\section*{Question}

\textbf{Mean-field O($n$) model: where do the Bessel functions come from, and why is the transverse susceptibility infinite?}

I know the mean-field equation of the Ising model, $m=\tanh[(zJm+h)/k_BT]$. For spins that are unit vectors with $n$ components, my notes replace the hyperbolic tangent by a ratio of modified Bessel functions, and then quote the critical temperature, the magnetisation and the heat-capacity jump as functions of $n$. They also say that the susceptibility perpendicular to the field is $m/h$, which blows up in zero field at every temperature below $T_c$. How does all this follow from the Hamiltonian?

I would also like to try three-component spins with an easy plane as a model for CrCl$_3$. Should I then put $n=2$ or $n=3$, and how does the theory pass from one to the other?

\section*{Answer}

The Bessel ratio is the mean of a unit vector in an effective field, and $\chi_T=m/h$ expresses that the magnetisation turns with the applied field. A single-site easy-plane energy $DS_3^2$ with $D>0$ leaves one divergent transverse susceptibility, as for $n=2$, while the critical temperature moves continuously from its $n=3$ value to its $n=2$ value as $D$ grows.

\subsection*{1. Premises and conventions}

Each of the $N$ sites of a lattice carries a classical unit vector $\mathbf S_i$ with $n\ge2$ components. Every site has $z$ nearest neighbours, and the energy is
\begin{equation}
H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j-\mathbf h\cdot\sum_i\mathbf S_i ,\qquad J>0,
\label{H}
\end{equation}
with each bond counted once. The field $\mathbf h$ includes the magnetic moment, so it is an energy. The magnetisation $\mathbf m$ is the mean of one spin and is dimensionless, and $h$ and $m$ denote the lengths of these vectors. Heat capacities and susceptibilities are per site. Integrals over a spin use the uniform measure $d\mu$ on the unit sphere, normalised to one, and $T>0$.

By the Gibbs variational principle, the functional
\begin{equation}
F[P]=\langle H\rangle_P+k_BT\langle\ln P\rangle_P
\end{equation}
of a normalised probability density $P$ is an upper bound on the free energy. The mean-field premise is that $F$ is minimised over products $P=\prod_i\rho_i(\mathbf S_i)$, in which different spins are independent. The results below are properties of this minimum.

\subsection*{2. Reduction to one site}

For a product density with site means $\mathbf m_i$, the mean of $\mathbf S_i\cdot\mathbf S_j$ factorises, and
\begin{equation}
F=-J\sum_{\langle ij\rangle}\mathbf m_i\cdot\mathbf m_j-\mathbf h\cdot\sum_i\mathbf m_i+k_BT\sum_i\int d\mu\,\rho_i\ln\rho_i .
\end{equation}
We first minimise the last term at fixed means. To do so, introduce the densities
\begin{equation}
\rho_{\mathbf x}(\mathbf S)=\frac{e^{\mathbf x\cdot\mathbf S}}{Z(\mathbf x)},\qquad Z(\mathbf x)=\int d\mu\,e^{\mathbf x\cdot\mathbf S}.
\label{Z}
\end{equation}
The gradient of $\ln Z$ is the mean spin, and its matrix of second derivatives is the covariance matrix $C$ of the spin. This matrix is positive definite, because no component of the spin is constant on the sphere. For large $x=|\mathbf x|$ the weight concentrates around the direction of $\mathbf x$, so $(\ln Z)/x\to1$. For $m<1$ the function $\ln Z-\mathbf x\cdot\mathbf m$ is therefore strictly convex in $\mathbf x$ and grows without bound in every direction. Its single stationary point is the one vector $\mathbf x(\mathbf m)$ for which $\rho_{\mathbf x}$ has the mean $\mathbf m$.

Any other density $\rho$ with the same mean obeys
\begin{equation}
\int d\mu\,\rho\ln\rho=\int d\mu\,\rho\ln\frac{\rho}{\rho_{\mathbf x}}+G(\mathbf m),\qquad G(\mathbf m)=\mathbf x\cdot\mathbf m-\ln Z(\mathbf x).
\end{equation}
The integral on the right is a relative entropy, which is non-negative and vanishes for $\rho=\rho_{\mathbf x}$. The minimum at fixed mean is thus $G(\mathbf m)$. When $G$ is differentiated, the terms from the variation of $\mathbf x$ cancel, which leaves $\nabla G=\mathbf x$.

Next, $\mathbf m_i\cdot\mathbf m_j\le(m_i^2+m_j^2)/2$, with equality for equal vectors. Since $J>0$ and each site belongs to $z$ bonds, $F\ge\sum_if(\mathbf m_i)$, where
\begin{equation}
f(\mathbf m)=-\tfrac12zJm^2-\mathbf h\cdot\mathbf m+k_BT\,G(\mathbf m).
\label{f}
\end{equation}
The bound is reached when all sites share the vector that minimises $f$, so the best product state is uniform. The minimum lies at $m<1$, because $x$ diverges as $m\to1$. Setting the gradient of $f$ to zero gives
\begin{equation}
k_BT\,\mathbf x=zJ\,\mathbf m+\mathbf h .
\label{stat}
\end{equation}
Each spin thus has the Boltzmann distribution in the applied field plus the mean field of its $z$ neighbours.

\subsection*{3. The Bessel functions}

By rotation invariance of $d\mu$, $Z$ is a function of the length $x$. Put axis 1 along $\mathbf x$ and write $S_1=\cos\theta$. The spins at a given $\theta$ form a sphere of radius $\sin\theta$ and dimension $n-2$, so the measure is proportional to $\sin^{n-2}\theta\,d\theta$. Odd moments of $S_1$ vanish, and the even ones are ratios of beta integrals:
\begin{equation}
\int d\mu\,S_1^{2l}=\frac{\Gamma(l+\frac12)\,\Gamma(\frac n2)}{\Gamma(\frac12)\,\Gamma(\frac n2+l)}=\frac{(2l)!}{4^l\,l!}\,\frac{\Gamma(\frac n2)}{\Gamma(\frac n2+l)} .
\end{equation}
The modified Bessel function is defined by the series
\begin{equation}
I_\nu(x)=\sum_{l=0}^\infty\frac{(x/2)^{2l+\nu}}{l!\,\Gamma(\nu+l+1)} .
\end{equation}
Expanding the exponential in \eqref{Z} and integrating term by term gives this series with $\nu=n/2-1$:
\begin{equation}
Z(x)=\Gamma(\tfrac n2)\sum_{l=0}^\infty\frac{(x/2)^{2l}}{l!\,\Gamma(\frac n2+l)}=\Gamma(\tfrac n2)\Big(\frac2x\Big)^{n/2-1}I_{n/2-1}(x).
\label{series}
\end{equation}
The mean spin points along $\mathbf x$ and has the length $M(x)=Z'/Z$. Differentiating the series term by term shows that $(x^{-\nu}I_\nu)'=x^{-\nu}I_{\nu+1}$, which turns $Z'/Z$ into a ratio of two Bessel functions.

The one term of \eqref{f} that depends on the direction of $\mathbf m$ is $-\mathbf h\cdot\mathbf m$. For $h>0$ the minimum therefore has $\mathbf m$ along $\mathbf h$, and \eqref{stat} becomes the self-consistency equation
\begin{equation}
\boxed{\,m=M(x)=\frac{I_{n/2}(x)}{I_{n/2-1}(x)},\qquad x=\frac{zJm+h}{k_BT}\,}
\label{sc}
\end{equation}
For $n=2$ this reads $m=I_1(x)/I_0(x)$. For $n=3$ the series \eqref{series} sums to $\sinh x/x$, and $M$ is the Langevin function $\coth x-1/x$.

\subsection*{4. The critical temperature}

The first terms of \eqref{series} are $Z=1+x^2/(2n)+x^4/[8n(n+2)]+O(x^6)$. Taking the logarithm and differentiating gives
\begin{equation}
M(x)=ax-bx^3+O(x^5),\qquad a=\frac1n,\qquad b=\frac1{n^2(n+2)} .
\label{ab}
\end{equation}
To count the solutions of \eqref{sc} we also need the shape of $M$ at large $x$. For $\nu>-1$ the zeros of the ordinary Bessel function $J_\nu$ are real. In terms of the positive zeros $\xi_l$ for $\nu=n/2-1$, the product formula for Bessel functions gives
\begin{equation}
Z(x)=\prod_l\Big(1+\frac{x^2}{\xi_l^2}\Big),\qquad \frac{M(x)}{x}=\sum_l\frac{2}{x^2+\xi_l^2}.
\label{prod}
\end{equation}
Every term of the sum decreases with $x>0$, so $M(x)/x$ falls strictly from $a$ to zero. Let $X(m)$ be the inverse function of $M$. Then $X(m)/m$ rises strictly from $1/a$ to infinity as $m$ goes from 0 to 1. Along the field direction the slope of the free energy is
\begin{equation}
\frac{\partial f}{\partial m}=m\left[k_BT\,\frac{X(m)}{m}-zJ-\frac hm\right],
\label{slope}
\end{equation}
and the bracket is a strictly increasing function of $m$.

For $h>0$ the bracket runs from $-\infty$ to $+\infty$. It has one zero, which is the global minimum of $f$. For $h=0$ it starts at $k_BT/a-zJ$. If this value is positive or zero, the minimum is at $m=0$. If it is negative, the minimum is at the single zero $m_0(T)>0$, which tends continuously to zero as the starting value does. The transition is therefore continuous and occurs at $k_BT_c=zJa$, that is,
\begin{equation}
\boxed{\,k_BT_c=\frac{zJ}{n}\,}
\label{Tc}
\end{equation}
Below $T_c$ and in zero field, all vectors $\mathbf m$ of length $m_0$ have the same free energy. The segment $h=0$, $0<T<T_c$ on which these states coexist is the coexistence line.

\subsection*{5. Magnetisation and heat-capacity jump}

Inverting \eqref{ab} gives $X(m)=m/a+bm^3/a^4+O(m^5)$. Since $dG/dm=X$, one integration yields the Landau expansion
\begin{equation}
f=f_0-hm+\frac12\Big(\frac{k_BT}{a}-zJ\Big)m^2+\frac{k_BT\,b}{4a^4}\,m^4+O(m^6),
\label{landau}
\end{equation}
where $f_0=-k_BT\ln Z(0)$ is zero for the isotropic model. Define $t=(T-T_c)/T_c$. With $a$ and $b$ from \eqref{ab}, the zero of the bracket in \eqref{slope} at $h=0$ satisfies
\begin{equation}
\frac{T_c}{T}=1+\frac{n}{n+2}\,m_0^2+O(m_0^4).
\end{equation}
The right side is analytic in $m_0^2$ with a non-zero first derivative. By the implicit function theorem $m_0^2$ is a power series in $t$, and for $t<0$
\begin{equation}
\boxed{\,m_0^2=\frac{n+2}{n}\,|t|+O(t^2)\,}
\label{m0}
\end{equation}

Because $f$ is stationary in $m$, the entropy per site is its explicit temperature derivative with the sign reversed, $-k_BG$. The energy per site in zero field is then $\varepsilon=f-k_BTG=-zJm_0^2/2$. It vanishes above $T_c$, and so does the heat capacity $c=d\varepsilon/dT$. Just below $T_c$, \eqref{m0} gives $dm_0^2/dT=-(n+2)/(nT_c)$. Using \eqref{Tc}, the jump $\Delta c=c(T_c^-)-c(T_c^+)$ is
\begin{equation}
\boxed{\,\Delta c=\frac{zJ}{2}\,\frac{n+2}{nT_c}=\frac{n+2}{2}\,k_B\,}
\label{jump}
\end{equation}

\subsection*{6. The transverse susceptibility}

Applying one orthogonal transformation to all spins and to the field leaves both \eqref{H} and $d\mu$ unchanged. For $h>0$ the equilibrium state is unique, so its magnetisation must transform with the field:
\begin{equation}
\mathbf m(\mathbf h)=m(h)\,\mathbf e,\qquad \mathbf e=\mathbf h/h .
\end{equation}
Now use $\partial h/\partial h_\beta=e_\beta$ and $\partial e_\alpha/\partial h_\beta=(\delta_{\alpha\beta}-e_\alpha e_\beta)/h$. The susceptibility tensor is
\begin{equation}
\frac{\partial m_\alpha}{\partial h_\beta}=\frac{dm}{dh}\,e_\alpha e_\beta+\frac mh\,(\delta_{\alpha\beta}-e_\alpha e_\beta).
\end{equation}
It has the eigenvalue $\chi_L=dm/dh$ along the field, and in each of the $n-1$ perpendicular directions the eigenvalue
\begin{equation}
\boxed{\,\chi_T=\frac mh\,}
\label{chiT}
\end{equation}
In geometric terms, a small perpendicular field $\delta h$ turns $\mathbf h$ through the angle $\delta h/h$ and leaves its length unchanged to first order. The magnetisation turns through the same angle and acquires the perpendicular component $m\,\delta h/h$. The argument rests on symmetry and uniqueness, so \eqref{chiT} also holds for the full Boltzmann average on a finite lattice, with the $m(h)$ of that average.

The same result follows from the self-consistency equation. A small change of $\mathbf x$ gives $\delta\mathbf m=C\,\delta\mathbf x$, and \eqref{stat} then shows that the inverse susceptibility tensor is $k_BT\,C^{-1}-zJ$. The matrix $C$ of second derivatives of the radial function $\ln Z(x)$ has the eigenvalue $M'(x)$ along $\mathbf x$ and $M(x)/x$ across it. Hence
\begin{equation}
\chi_L^{-1}=\frac{k_BT}{M'(x)}-zJ,\qquad \chi_T^{-1}=\frac{k_BT\,x}{m}-zJ=\frac hm .
\label{chis}
\end{equation}

Above $T_c$, $x\to0$ as $h\to0$, and both eigenvalues of $C$ tend to $1/n$. The two susceptibilities then share the Curie--Weiss value $1/[nk_B(T-T_c)]$.

Below $T_c$, $m\to m_0>0$ as $h\to0$, so $\chi_T$ diverges as $m_0/h$. It is infinite on the whole coexistence line, where turning $\mathbf m$ costs no free energy. The longitudinal response stays finite there: $M/x$ has a negative derivative by \eqref{prod}, so $M'<M/x$, and \eqref{chis} gives $\chi_L^{-1}>\chi_T^{-1}=0$. Near $T_c$, the second derivative of \eqref{landau} at the value \eqref{m0} gives $\chi_L^{-1}=2nk_B(T_c-T)$ to first order in $t$.

\subsection*{7. An easy plane: from $n=3$ to $n=2$}

Take three-component spins and add to \eqref{H} the single-site energy $D\sum_iS_{i3}^2$ with $D>0$, which favours the plane of axes 1 and 2. With $\lambda=D/k_BT$, the steps of Section 2 go through when the one-site weight is replaced by $e^{\mathbf x\cdot\mathbf S-\lambda S_3^2}$. Equations \eqref{f} and \eqref{stat} keep their form, with $Z$ now the integral of this weight.

\textbf{Direction of the order.} The operator $S_1\partial/\partial S_3-S_3\partial/\partial S_1$ generates rotations about axis 2. Since $d\mu$ is invariant, this operator applied to the weight gives a function whose integral vanishes. Written out, with brackets denoting one-site averages, this is
\begin{equation}
x_3m_1-x_1m_3=2\lambda\,\langle S_1S_3\rangle .
\label{torque}
\end{equation}
By the remaining rotation symmetry about axis 3 we may take $\mathbf m=m(\cos\psi,0,\sin\psi)$. In zero field, $\nabla G=\mathbf x$ and \eqref{torque} give $\partial f/\partial\psi=2D\langle S_1S_3\rangle$ at fixed $m$.

Averaging over the reflection $S_1\to-S_1$ replaces $S_1e^{x_1S_1}$ by $S_1\sinh(x_1S_1)$, which has the sign of $x_1$, and likewise for component 3. Thus $m_1$ has the sign of $x_1$, $m_3$ that of $x_3$, and $\langle S_1S_3\rangle$ that of $x_1x_3$. It follows that $f$ increases with $\psi$ between $0$ and $\pi/2$, so the order lies in the plane. A field along axis 1, which we assume from here on, selects $\mathbf m$ along that axis.

Write $w=S_3$ and $r=\sqrt{1-w^2}$. On the sphere $w$ is uniformly distributed, and the integral over the azimuth is the $n=2$ case of \eqref{series}. For $\mathbf x$ along axis 1,
\begin{equation}
Z(x,\lambda)=\int_0^1dw\,e^{-\lambda w^2}I_0(xr),\qquad m=\frac1Z\int_0^1dw\,e^{-\lambda w^2}\,r\,I_1(xr).
\label{ZD}
\end{equation}
At $\lambda=0$ this is the $n=3$ model. As $\lambda\to\infty$ the weight concentrates at $w=0$, and $m\to I_1(x)/I_0(x)$, the $n=2$ result.

\textbf{Continuity of the transition.} Taking axis 1 as the polar axis instead, with $s=S_1$, gives
\begin{equation}
Z=\int_0^1ds\,W(s)\cosh(xs),\qquad W(s)=\int_0^{2\pi}\frac{d\varphi}{2\pi}\,e^{-\lambda(1-s^2)\sin^2\varphi}.
\end{equation}
The function $W$ is positive and non-decreasing on $[0,1]$. For such a function, P\'olya's theorem states that all zeros of $\int_0^1W(s)\cos(ys)\,ds$ are real. Hence $Z$ is an even entire function of $x$ of order one with imaginary zeros, and Hadamard's factorisation gives it the product form \eqref{prod}, up to a factor independent of $x$. The argument of Section 4 then applies at each $\lambda$: the transition is continuous, $b>0$, and order sets in where $k_BT=zJa$.

\textbf{Critical temperature.} Let $q$ and $v$ be the mean and the variance of $w^2$ in the weight $e^{-\lambda w^2}$ on $[0,1]$, and put $p=1-q$. Integration by parts of the second and fourth moments gives
\begin{equation}
q=\frac1{2\lambda}-\frac{e^{-\lambda}}{\sqrt{\pi\lambda}\,\mathrm{erf}\sqrt\lambda},\qquad v=q(1-q)+\frac{3q-1}{2\lambda}.
\label{qv}
\end{equation}
Differentiation under the integral shows that $dp/d\lambda=v>0$. Inserting $I_0(y)=1+y^2/4+y^4/64+\dots$ into \eqref{ZD}, and using that $r^2$ has the mean $p$ and $r^4$ the mean $p^2+v$, we find
\begin{equation}
\ln\frac{Z(x,\lambda)}{Z(0,\lambda)}=\frac p4x^2-\frac{p^2-v}{64}x^4+O(x^6).
\end{equation}
The coefficients in $M=ax-bx^3+\dots$ are therefore $a=p/2$ and $b=(p^2-v)/16$. With $\lambda_c=D/k_BT_c$, the condition for the transition becomes
\begin{equation}
\frac{D}{zJ}=\frac{\lambda_c\,p(\lambda_c)}{2},\qquad k_BT_c=\frac{zJ}{2}\,p(\lambda_c).
\label{TcD}
\end{equation}
The product $\lambda p$ rises from zero to infinity, so each $D$ gives one $\lambda_c$. Since $p$ rises from $2/3$ to $1$, $k_BT_c$ increases monotonically with $D$ from $zJ/3$ to $zJ/2$.

\textbf{Amplitudes.} The coefficient $a$ now depends on temperature through $\lambda$, and
\begin{equation}
g\equiv\frac{d\ln(T/a)}{d\ln T}=1+\frac{\lambda v}{p}.
\end{equation}
To first order in $t$, the factor $k_BT/a-zJ$ in \eqref{landau} equals $k_BT_c\,gt/a$, with all coefficients taken at $\lambda_c$. Minimising at $h=0$ and $t<0$ gives, to leading order, $m_0^2=A|t|$ with $A=a^3g/b$, and $f-f_0=-k_BT_c\,a^2g^2t^2/(4b)$. The background $f_0$ is smooth at $T_c$, so $c=-T\,d^2f/dT^2$ jumps by $k_Ba^2g^2/(2b)$. In terms of $p$ and $v$,
\begin{equation}
A=\frac{2p^3g}{p^2-v},\qquad \frac{\Delta c}{k_B}=\frac{2p^2g^2}{p^2-v}.
\label{amp}
\end{equation}
At $\lambda_c=0$ we have $p=2/3$, $v=4/45$ and $g=1$, so $A=5/3$ and $\Delta c=5k_B/2$. For $\lambda_c\to\infty$, \eqref{qv} gives $q\simeq1/(2\lambda_c)$ and $v\simeq1/(2\lambda_c^2)$, so $p$ and $g$ tend to one, $A\to2$ and $\Delta c\to2k_B$. These limits are \eqref{m0} and \eqref{jump} for $n=3$ and $n=2$.

\textbf{The two transverse responses.} Rotations about axis 3 remain a symmetry, so the argument of Section 6 gives $\chi_2=m/h$ for a small extra field along axis 2. For a small extra field $h_3$ along axis 3, insert \eqref{stat} into \eqref{torque}. The exchange terms cancel, leaving $h_3m_1-hm_3=2D\langle S_1S_3\rangle$. To first order in $x_3$ we have $m_1=m$, $m_3=x_3\langle S_3^2\rangle$ and $\langle S_1S_3\rangle=x_3\langle S_1S_3^2\rangle$, with the averages on the right taken at $x_3=0$. Solving for $\chi_3=m_3/h_3$ gives
\begin{equation}
\chi_2=\frac mh,\qquad \chi_3=\frac{m}{h+h_A},
\label{chi23}
\end{equation}
where the anisotropy field is
\begin{equation}
h_A=2D\,\frac{\langle S_1S_3^2\rangle}{\langle S_3^2\rangle}=2D\,\frac{\int_0^1dw\,w^2e^{-\lambda w^2}\,r\,I_1(xr)}{\int_0^1dw\,w^2e^{-\lambda w^2}I_0(xr)} .
\label{hA}
\end{equation}
For $x>0$ both integrals are positive and $rI_1<I_0$, so $0<h_A<2D$. The ratio $\chi_2/\chi_3=1+h_A/h$ is therefore close to one for $h\gg2D$, as in the $n=3$ model with its two equal transverse responses. On the coexistence line $\chi_3$ has the finite value $m_0/h_A$ while $\chi_2$ is infinite. Any $D>0$ thus leaves one divergent direction, as in the $n=2$ model.

\subsection*{8. Numerical illustration}

Consider a model easy-plane magnet made of stacked honeycomb layers. Assume three neighbours within a layer and two in the adjacent layers, so that $z$ = 5, all coupled by an assumed $J$ = 1 meV. The four finite values of $D$ in the table are also assumed. The numbers belong to this model in mean-field theory and are not data for CrCl$_3$.

For each $D$, the first equation of \eqref{TcD} is solved for $\lambda_c$, the second gives $T_c$, and \eqref{amp} gives the amplitudes. The first and last rows follow from \eqref{Tc}, \eqref{m0} and \eqref{jump}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$D$ (meV) & $\lambda_c$ & $T_c$ (K) & $A$ & $\Delta c/k_B$ \\
\hline
0 ($n=3$) & 0 & 19.3 & 5/3 & 5/2 \\
0.2 & 0.118 & 19.6 & 1.70 & 2.54 \\
2 & 1.07 & 21.8 & 1.88 & 2.74 \\
10 & 4.49 & 25.9 & 2.03 & 2.52 \\
50 & 20.5 & 28.3 & 2.00 & 2.10 \\
$\infty$ ($n=2$) & $\infty$ & 29.0 & 2 & 2 \\
\hline
\end{tabular}
\end{center}

The critical temperature rises steadily between its two limits. The heat-capacity jump is not monotonic: at $D$ = 2 meV it exceeds both limiting values. No value of $n$ between 2 and 3 in \eqref{jump} reproduces that entry.

The critical temperature, the amplitude $A$ and the jump can be compared through the $n$ that each would imply in the isotropic formulas, namely $zJ/k_BT_c$, $2/(A-1)$ and $2\Delta c/k_B-2$, plotted here against $D$ for $z$ = 5 and $J$ = 1 meV. All three tend to 3 for weak anisotropy and to 2 for strong anisotropy, but the value from $\Delta c$ first rises above 3 and the value from $A$ dips slightly below 2. No single $n$ describes the crossover: at $D$ = 2 meV they are 2.66, 2.28 and 3.48 for $T_c$, $A$ and $\Delta c$, respectively.

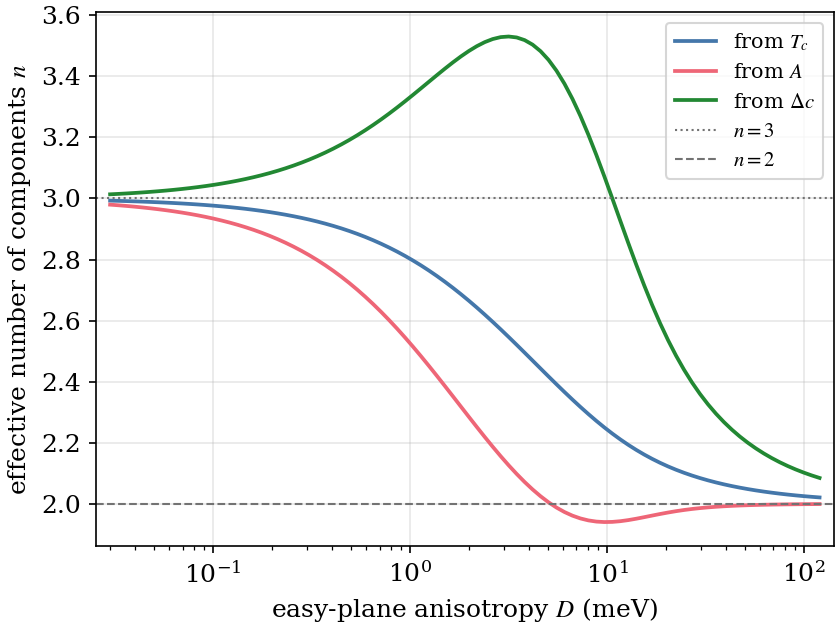

Now take the weakest anisotropy, $D$ = 0.2 meV, for which $T_c$ has moved 3.1\% of the way from the $n=3$ to the $n=2$ value. At $T$ = 10 K, below $T_c$, and in an in-plane field $h$ = 0.01 meV, solving \eqref{ZD} together with \eqref{stat} gives $m$ = 0.788. Equation \eqref{hA} gives $h_A$ = 0.254 meV, and \eqref{chi23} gives $\chi_2$ = 78.8 meV$^{-1}$ and $\chi_3$ = 2.99 meV$^{-1}$. The in-plane transverse response is thus 26.4 times the out-of-plane one.

As $h\to0$ at the same temperature, the magnetisation tends to $m_0$ = 0.787 and the anisotropy field to 0.253 meV. The out-of-plane susceptibility then levels off at 3.11 meV$^{-1}$, while the in-plane transverse susceptibility diverges as $m_0/h$.